# How the apparent exponent responds to the first reading

Dear Marta,

Your parametric analyser delivers its first on-the-fly reading 0.1 s after the stress voltage is applied, and this reading is the reference for all later ones. By then the transistor has already degraded. How does the apparent power-law exponent respond if you change one thing at a time: the delay of the first reading, the stress time at which you read the slope, the stress strength, or the true exponent of the device?

## The model and its slope

The gate stays at the stress voltage from $t=0$ on. I count the threshold shift as a positive magnitude and take it to be

$$\Delta V(t)=A\left(\frac{t}{t_1}\right)^n,\qquad t_1=1\ \text{s},\quad n>0,$$

so that $A$ is the true shift after 1 s. The drain current at the stress voltage is $I(t)=I_*-g\,\Delta V(t)$, where $I_*$ is the current before any degradation and $g>0$ is a constant transconductance. Each reading is taken as instantaneous.

With the reference taken at $t_0$, the recorded shift for $t>t_0$ is

$$S(t)=\frac{I(t_0)-I(t)}{g}=A\left[\left(\frac{t}{t_1}\right)^n-\left(\frac{t_0}{t_1}\right)^n\right].$$

The apparent exponent $m$ is the local slope on log-log axes:

$$m=\frac{d\ln S}{d\ln t}=\frac{t}{S}\frac{dS}{dt}=\frac{n\,t^n}{t^n-t_0^n}=\frac{n}{1-(t_0/t)^n}.$$

The denominator lies between 0 and 1, so $m>n$. The late reference removes a constant from the shift and leaves its growth rate untouched. The same growth is then divided by a smaller total, which makes the slope steeper.

For the numbers I use a model transistor with assumed $n=0.16$ and assumed $A=5$ mV, and read the slope at $t=100$ s. The true shift is then 10.4 mV, of which 3.46 mV had accumulated before the first reading. The recorded shift is 6.99 mV and the apparent exponent is $m=0.239$.

## Predictions by reasoning

**1. A faster first reading, $t_0=10$ ms.** Less degradation is hidden in the reference, so $m$ must fall towards $n$. For the size, differentiate the slope formula at fixed $t$ and $n$:

$$\frac{\partial m}{\partial\ln t_0}=m(m-n)>0 .$$

A second differentiation gives

$$\frac{\partial^2 m}{\partial(\ln t_0)^2}=(2m-n)\,m(m-n)>0 .$$

The curve of $m$ against $\ln t_0$ therefore bends upwards and lies above its tangent. The tangent at your present delay changes by $m(m-n)\ln 10=0.0436$ per factor of ten. The fall in $m$ must be smaller than this.

**2. A slower first reading, $t_0=1$ s.** More degradation is hidden, so $m$ rises. The same upward bend now works the other way: the rise must be larger than 0.0436. Equal factors up and down in delay thus have unequal effects, and the slower reading costs more than the faster one gains. The recorded shift moves against the slope: it becomes smaller while its exponent becomes larger.

**3. A later slope reading, $t=1000$ s, with the original delay.** The slope depends on the two times through $t_0/t$ alone. Ten times the stress time therefore lowers $m$ by the same amount as a tenth of the delay. The recorded shifts in these two cases differ, because the shift depends on both times separately.

**4. A stronger stress that doubles $A$ and leaves $n$ unchanged.** The recorded shift doubles, and so does the part hidden in the reference. Their ratio stays fixed, and $m$ does not move.

**5. A device with half the true exponent, $n=0.0800$.** The apparent exponent falls, but by less than the true one. To see this, put $x=n\ln(t/t_0)$, so that $m=n/(1-e^{-x})$. At fixed times,

$$1-\frac{\partial m}{\partial n}=\frac{e^{-x}\,(e^{-x}-1+x)}{(1-e^{-x})^2}>0,$$

$$\frac{\partial m}{\partial n}-\frac12=\frac{e^{-x}\,(\sinh x-x)}{(1-e^{-x})^2}>0 .$$

The signs follow from $e^{-x}>1-x$ and $\sinh x>x$ for $x>0$. The derivative thus lies between 1/2 and 1. Since $n$ falls by 0.0800, $m$ must fall by more than 0.0400 and less than 0.0800. The ratio $m/n=1/(1-e^{-x})$ grows as $x$ shrinks, so the relative error gets worse.

## The calculation

Putting each change separately into the formulas for $S$ and $m$ gives:

| Case | Recorded shift $S$ (mV) | Apparent exponent $m$ | Change in $m$ |
|---|---:|---:|---:|
| Present setting | 6.99 | 0.239 | 0 |
| 1. $t_0=10$ ms | 8.05 | 0.208 | −0.0317 |
| 2. $t_0=1$ s | 5.45 | 0.307 | 0.0677 |
| 3. $t=1000$ s | 11.6 | 0.208 | −0.0317 |
| 4. $A$ doubled | 14.0 | 0.239 | 0 |
| 5. $n$ halved | 3.07 | 0.188 | −0.0508 |

All five predictions hold. The fall in case 1 is smaller than the tangent step of 0.0436, and the rise in case 2 is larger. Cases 1 and 3 share one exponent. In case 5 the fall lies within its two bounds, while $m/n$ rises from 1.50 to 2.36.

The apparent exponent $m$ is plotted here against the delay $t_0$ of the first reading, for a slope read at $t=100$ s and a true exponent $n=0.16$, together with the tangent at your present delay of 0.1 s. The curve lies above the tangent on both sides: it flattens towards $n$ for faster first readings and climbs ever more steeply for slower ones.

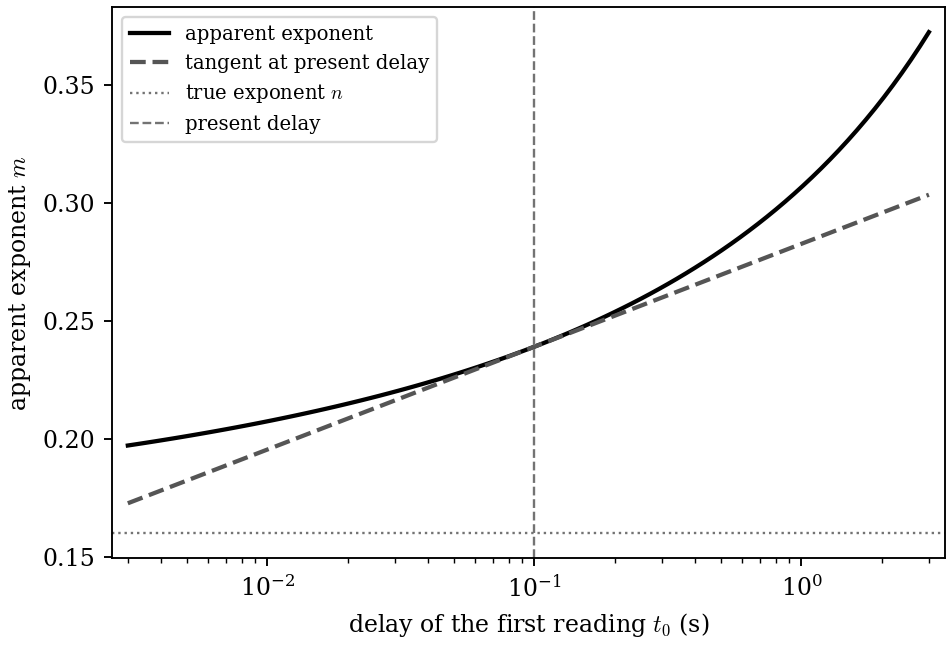

## Changing the evaluation instead

The hidden shift is the same constant in every recorded value, so it drops out of differences. Take three readings at $t$, $qt$ and $q^2t$, with $q>1$ and $t\ge t_0$. The two successive increments are

$$S(qt)-S(t)=A\left(\frac{t}{t_1}\right)^n(q^n-1),$$

$$S(q^2t)-S(qt)=A\left(\frac{t}{t_1}\right)^n q^n(q^n-1).$$

Their ratio is $q^n$, and hence

$$n=\frac{1}{\ln q}\,\ln\frac{S(q^2t)-S(qt)}{S(qt)-S(t)} .$$

In the model, readings at 10, 100 and 1000 s give recorded shifts of 3.77, 6.99 and 11.6 mV. The increments are 3.22 mV and 4.65 mV, and their ratio returns $n=0.160$, where the local slope at 100 s gave 0.239. Under the stated premises, your present analyser can therefore deliver the true exponent without a faster first reading.

Yours,
Tomas